# Choosing a cell size for a two-dimensional electron gas

**Need.** You want the energy per electron of an infinite two-dimensional electron gas in the random-phase approximation (RPA), with a size error below 2 microhartree. The density parameter is $r_s = 1$ bohr, the radius of the disc holding one electron. The square periodic cell may hold $N = 100$, 1000 or 10000 electrons. Choose the smallest, and decide which corrections to subtract.

A finite cell replaces an integral over wavevectors $k$ by a sum. Plasmon zero-point energy varies as $\sqrt{k}$, and its cusp at $k=0$ leaves an error $E_N-E_\infty$ that begins with $N^{-5/4}$; $N^{-3/2}$ terms follow.

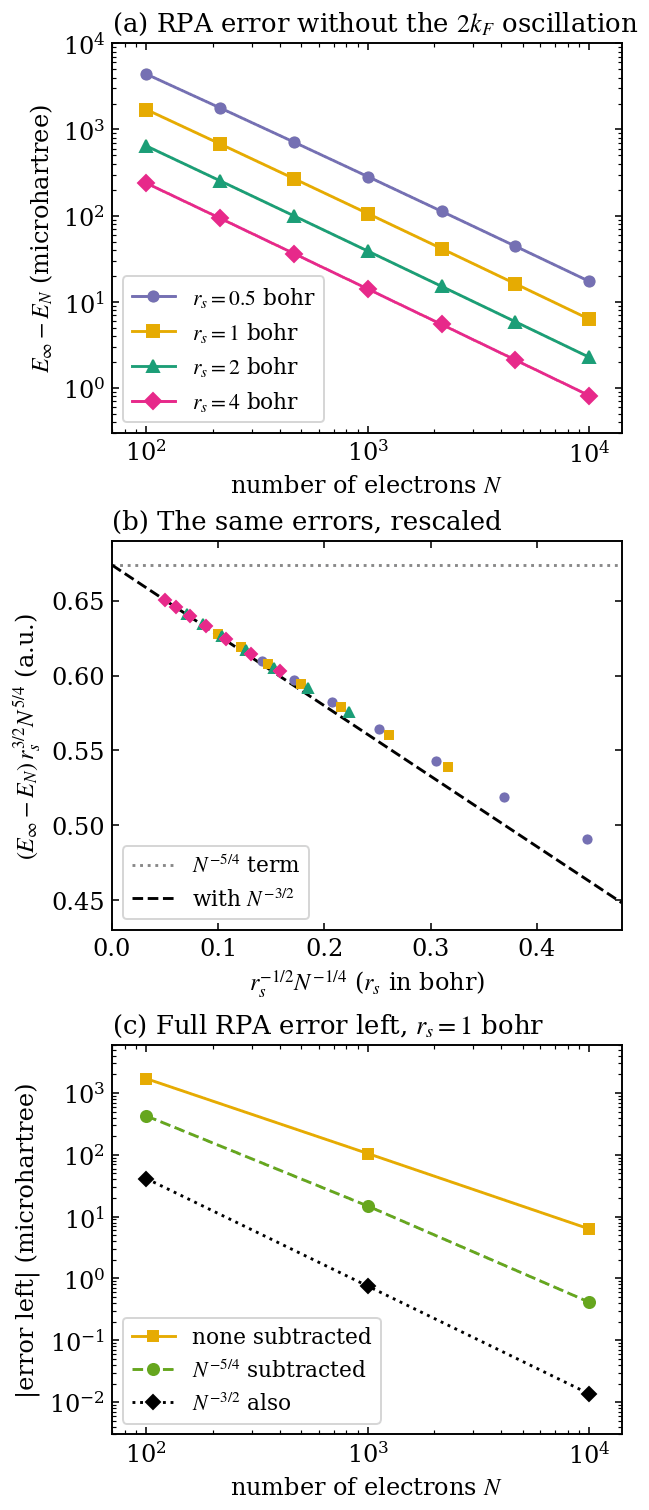

**Choice.** Draw a horizontal line at 2 microhartree in panel (c). No yellow square lies below it. The green curve crosses it between 3000 and 4000 electrons, so one subtraction would require the largest cell. With the $N^{-3/2}$ terms also removed, the middle black diamond passes: choose $N=1000$.

Panel (b) shows why 100 is too few. At $r_s=1$, divide the vertical gap between a yellow square and the dashed line by $N^{5/4}$: this is the energy that the two smooth terms miss. For $N=100$, the square farthest to the right, it is $0.0136/316$ hartree, or 43 microhartree. For $N=1000$, the fourth from the right, it is $0.0042/5620$ hartree, or about 0.75 microhartree.

**Setting.** $E_N$ lies too low, so the correction to add, in microhartree, is

$$119.81 - 14.84 - 0.75 = 104.22.$$

The parts are the $N^{-5/4}$ term, the smooth $N^{-3/2}$ term and the oscillation from $2k_F$, twice the Fermi wavevector.

**Margin.** The middle diamond uses less than half the tolerance. This holds for sums that use the infinite gas's response, with no size error in the noninteracting energy. In an actual twist-averaged cell, the response fluctuates between twists and adds an irregular error, also of order $N^{-3/2}$. It could consume the margin, so test it before accepting 1000 there.